# Maximum selective thickness versus growth rate

Ge grows from germane in the seed windows of an SiO₂ mask while stray islands nucleate on the oxide. The maximum selective thickness $h_{\max}$ is the seed thickness at which the island count per mask area, $N$, reaches a tolerated value $N_c$.

## Model

The results hold under these premises.

- Temperature is fixed. From $t=0$ the initially bare mask receives an adatom flux $F$, and the seed grows at $G=\kappa F$, with $\kappa$ a constant volume.
- Adatoms, of density $n$, have desorption lifetime $\tau$ and diffusion coefficient $D$. Clusters capture them with a constant capture number $\sigma$.
- Clusters of up to $i\ge1$ atoms are in equilibrium with the adatoms; larger ones are stable. Walton's relation with unit statistical weight gives $n_i=N_0(n/N_0)^i e^{E_i/k_BT}$, for site density $N_0$ and binding energy $E_i$.
- Atoms held in unstable clusters or spent in forming nuclei are dropped from the adatom balance.
- Islands appear at random positions as discs whose radius grows at $G$. Merged islands count separately.

The nucleation rate on uncovered oxide is $J=\sigma Dn\,n_i=Kn^{i+1}$, with $K=\sigma DN_0^{1-i}e^{E_i/k_BT}$. With the Kolmogorov–Avrami law for the covered fraction $\theta$,

$$\dot n=F-\frac n\tau-\sigma DnN,\qquad \dot N=(1-\theta)J,$$

$$1-\theta=\exp\left[-\pi G^2\int_0^t J(t')(t-t')^2\,dt'\right].$$

## Scaling law

When desorption balances supply on an uncovered mask, $n=F\tau$ and nucleation is steady at $J_0=BF^{i+1}$, with $B=K\tau^{i+1}$. The count reaches $N_c$ at $t_0=N_c/J_0$, when the seed thickness is

$$h_0=\frac{GN_c}{J_0}=\frac{N_c\kappa^{i+1}}{B}\,G^{-i}.$$

Taking adatom number as a dimension beside length and time, the six quantities $F,\tau,K,\sigma D,N_c,G$ form three dimensionless groups:

| Group | Meaning | Scaling |
|---|---|---|
| $\chi=\pi N_ch_0^2/3$ | mask coverage | $G^{-2i}$ |
| $\lambda=\sigma D\tau N_c$ | capture relative to desorption | $G^0$ |
| $\varepsilon=\tau/t_0$ | adatom transient | $G^{i+1}$ |

With $v=n/F\tau$, $z=N/N_c$ and $s=t/t_0$,

$$\varepsilon\frac{dv}{ds}=1-v-\lambda zv,\qquad \frac{dz}{ds}=v^{i+1}\exp\left[-3\chi\int_0^s v(s')^{i+1}(s-s')^2ds'\right].$$

Thus $h_{\max}=h_0f(\chi,\lambda,\varepsilon)$, where $z(f)=1$. Since $v\le1$, we have $z\le s$ and $f\ge1$: $h_0$ is a lower bound. Each section below varies one group with the other two set to zero.

## Coverage: slow growth

Here $v=1$, so

$$\int_0^f e^{-\chi s^3}ds=1.$$

For small $\chi$, expanding the exponential gives $f=1+\chi/4+O(\chi^2)$.

The count saturates at $z(\infty)=\Gamma(4/3)\chi^{-1/3}$. Hence $f$ diverges at $\chi_*=\Gamma(4/3)^3$, which equals 0.712. This defines a crossover rate $G_\chi=G(\chi/\chi_*)^{1/2i}$.

For $\chi\ge\chi_*$ the mask closes before the count reaches $N_c$, so selectivity needs a coverage limit $\theta_c$ instead. Solving $\theta=1-e^{-\chi s^3}=\theta_c$ gives the thickness

$$h_\theta=\left[\frac{3G}{\pi J_0}\ln\frac1{1-\theta_c}\right]^{1/3}\propto G^{-i/3}.$$

## Capture: large tolerated density

Here $v=1/(1+\lambda z)$, so

$$f=\int_0^1(1+\lambda z)^{i+1}dz=\frac{(1+\lambda)^{i+2}-1}{(i+2)\lambda}.$$

The two limits are

$$f\simeq1+\frac{i+1}{2}\lambda\quad(\lambda\ll1),\qquad f\simeq\frac{\lambda^{i+1}}{i+2}\left(1+\frac{i+2}{\lambda}\right)\quad(\lambda\gg1).$$

Because $\lambda$ is independent of $G$, capture preserves the exponent $-i$. Across the crossover at $N_c=1/\sigma D\tau$, the dependence on $N_c$ changes from linear to $N_c^{i+2}$, and $\tau$ cancels from the leading term.

## Transient: fast growth

With $x=t/\tau$, the adatom density builds up as $v=1-e^{-x}$. Then $h_{\max}=G\tau x$, where

$$\Phi(x)\equiv\int_0^x(1-e^{-u})^{i+1}du=\frac1\varepsilon.$$

For small $\varepsilon$, $x$ is large and $\Phi=x-H_{i+1}+O(e^{-x})$, with $H_m=\sum_{k=1}^m1/k$. Therefore $f\simeq1+H_{i+1}\varepsilon$.

For large $\varepsilon$, the integrand is $u^{i+1}[1-(i+1)u/2+\dots]$. Integrating and inverting gives

$$x\simeq x_0\left[1+\frac{i+1}{2(i+3)}x_0\right],\qquad x_0=\left(\frac{i+2}{\varepsilon}\right)^{1/(i+2)},$$

so $h_{\max}$ rises as $G^{1/(i+2)}$. The crossover $\varepsilon=1$ lies at $G_\tau=G\varepsilon^{-1/(i+1)}$.

Between the falling and rising branches, $h_{\max}=G_\tau\tau\,x\,\Phi^{-1/(i+1)}$ has a minimum, where $x\Phi'=(i+1)\Phi$. For $i=2$ it lies at $G$ = 2.25 $G_\tau$, with $h_{\max}$ = 2.28 $G_\tau\tau$.

## Numbers for Ge beside SiO₂

Take 500 °C and $i=2$, with a tolerance $N_c$ = 10⁷ cm⁻². The following parameters are assumed, so the results describe a model mask:

- $D$ = 10⁻⁷ cm²/s, $\tau$ = 10⁻⁵ s and $\sigma$ = 1
- $N_0$ = 10¹⁵ cm⁻² and $E_2$ = 0.3 eV
- $\kappa$ = 2 nm³

At $G$ = 0.2 nm/s, $J_0$ = 9030 cm⁻² s⁻¹, $t_0$ = 1110 s and $h_0$ = 222 nm. Coverage gives the largest relative correction, $\chi/4$ = 0.00129, against $3\lambda/2$ = 1.5 × 10⁻⁵ and $11\varepsilon/6$ = 1.7 × 10⁻⁸. The table therefore solves the coverage equation, with $\theta$ evaluated at $h_{\max}$.

| $G$ (nm/s) | $h_0$ (nm) | $\chi$ | $h_{\max}$ (nm) | $\theta$ |
|---|---|---|---|---|
| 0.07 | 1810 | 0.343 | 2020 | 0.380 |
| 0.1 | 886 | 0.0822 | 906 | 0.0840 |
| 0.2 | 222 | 0.00514 | 222 | 0.00515 |
| 0.5 | 35.4 | 1.32 × 10⁻⁴ | 35.4 | 1.32 × 10⁻⁴ |

The crossovers lie at $G_\chi$ = 0.0583 nm/s and $G_\tau$ = 96.1 nm/s. The transient minimum corresponds to a mean thickness of 0.0022 nm, below the site spacing $N_0^{-1/2}$ = 0.32 nm.

For $G_\chi\ll G\ll G_\tau$ and $\lambda\ll1$, $h_{\max}\propto G^{-2}$: halving the rate quadruples the selective thickness. Since $f\ge1$, a target of 500 nm keeps the count within $N_c$ at any rate up to 0.133 nm/s, where $h_0$ equals the target.

The thickness $h_{\max}$ is plotted against $G$, starting just above $G_\chi$, with coverage alone and with the transient alone, for the model mask at 500 °C with $i=2$ and $N_c$ = 10⁷ cm⁻². Both curves follow the lower bound $h_0\propto G^{-2}$ over most of the range. Coverage lifts $h_{\max}$ above it only near $G_\chi$, while the transient turns the curve upward beyond $G_\tau$, where the thickness is already far below the site spacing.

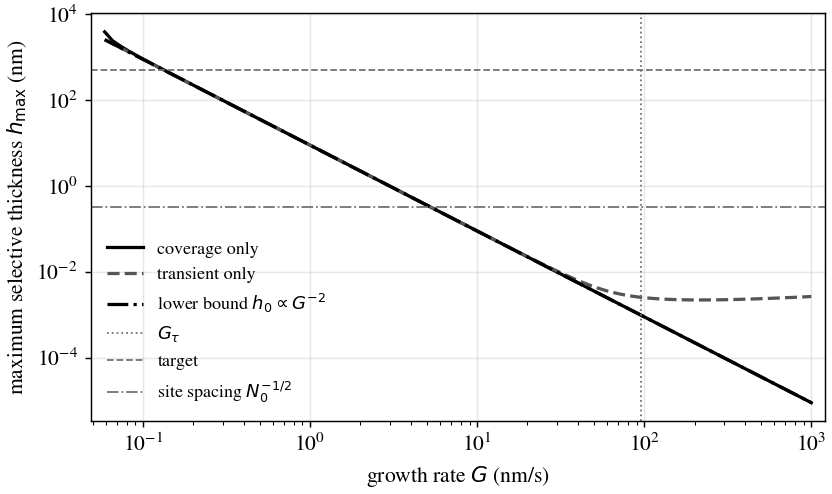

